# A crystal's hum and its atom count

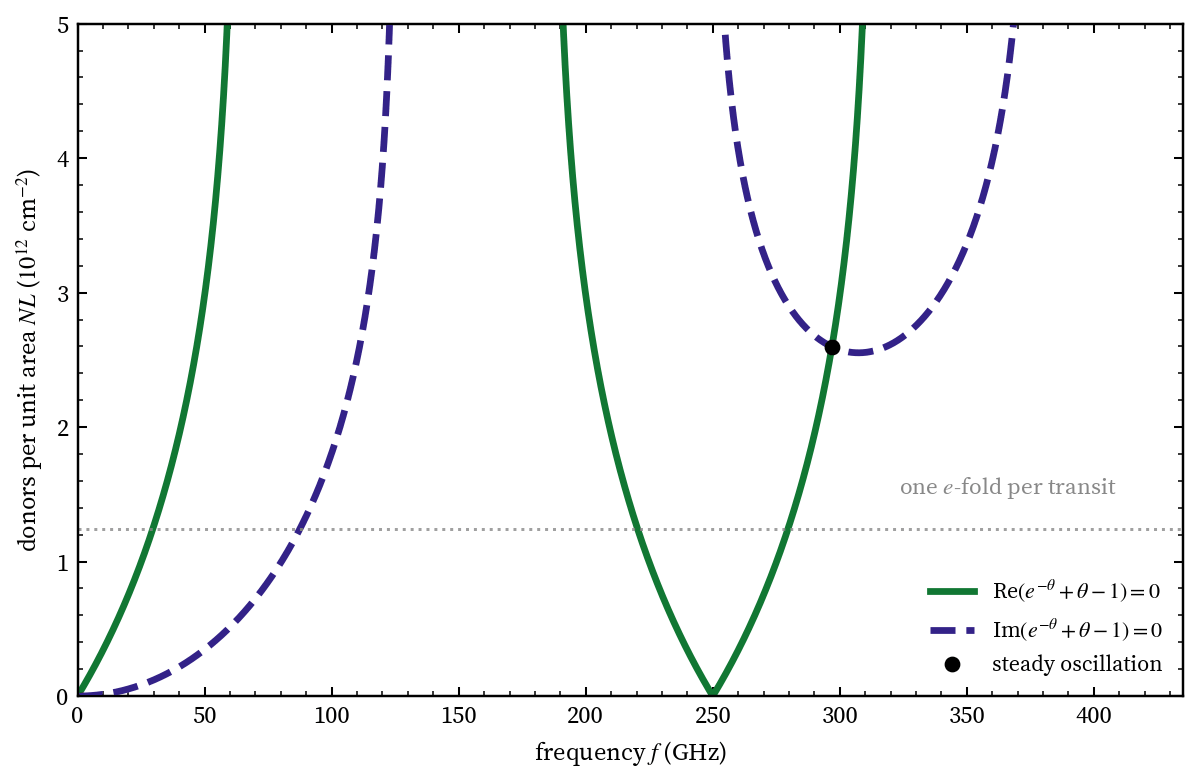

A series of semiconductor layers differs, in fine steps, only in the number of donors, atoms that have each given up an electron. One laboratory finds the layer with the fewest donors that still oscillates, and reports its frequency. Another counts that layer's donors beneath each square centimetre, by measuring how it stores charge. The black dot ties their results together.

It belongs to a calculated, idealised layer one micrometre thick, with rough values typical of gallium nitride. The electrons are driven so hard that a stronger field slows them down. Those behind a small crowd then catch up, while those ahead lag, so the crowd grows as it drifts. Any ripple in the current starts a new crowd at the entrance.

With the total voltage held fixed, the ripples in the field must cancel across the layer. That sets two conditions, one for each colour, and a steady oscillation needs both. (The shared corner at zero doesn't count: the ripples there fail to cancel.)

## The frequency is a stopwatch

Find where the green V touches the bottom axis, at 250 GHz. There, one cycle lasts exactly as long as an electron's trip through the layer: 4 picoseconds. Now read the dot's frequency and divide it by 250. The oscillation completes about 1.2 cycles per trip.

In this model that ratio holds for any thickness or electron speed. The first laboratory can therefore divide its frequency by 1.2 and multiply by the thickness to get the speed, here 250 kilometres per second.

## The atom count is a brake gauge

Next, compare the dot's height with the dotted line, where a crowd grows 2.72-fold per trip. The dot is about 2.1 times as high. Growth compounds, so a crowd must swell roughly eightfold before it leaves, or the oscillation dies away.

The dotted line also has a meaning in terms of field. The charge of that many donors changes the field across the layer by 250,000 volts per centimetre. One 2.72-fold growth requires this change to equal the speed divided by the braking rate, the speed lost per unit of added field. So

$$\frac{2.5\times10^{7}\ \text{cm/s}}{2.5\times10^{5}\ \text{V/cm}} = 100\ \text{cm/s per V/cm}.$$

Thus a frequency and the smallest donor count that sustains it together reveal how strongly the field brakes the electrons, though neither laboratory has measured a speed directly.

The two readings are not equally sturdy. The calculation assumes an even field, held fixed at the entrance, and electrons that neither spread out nor respond late. Adding rough values for spreading and delay lowers the frequency by only 4%, but raises the required donor count by about 37%. Used unchanged, the recipe would then give a speed 4% too low and a braking rate about 30% too low. The stopwatch survives better than the brake gauge.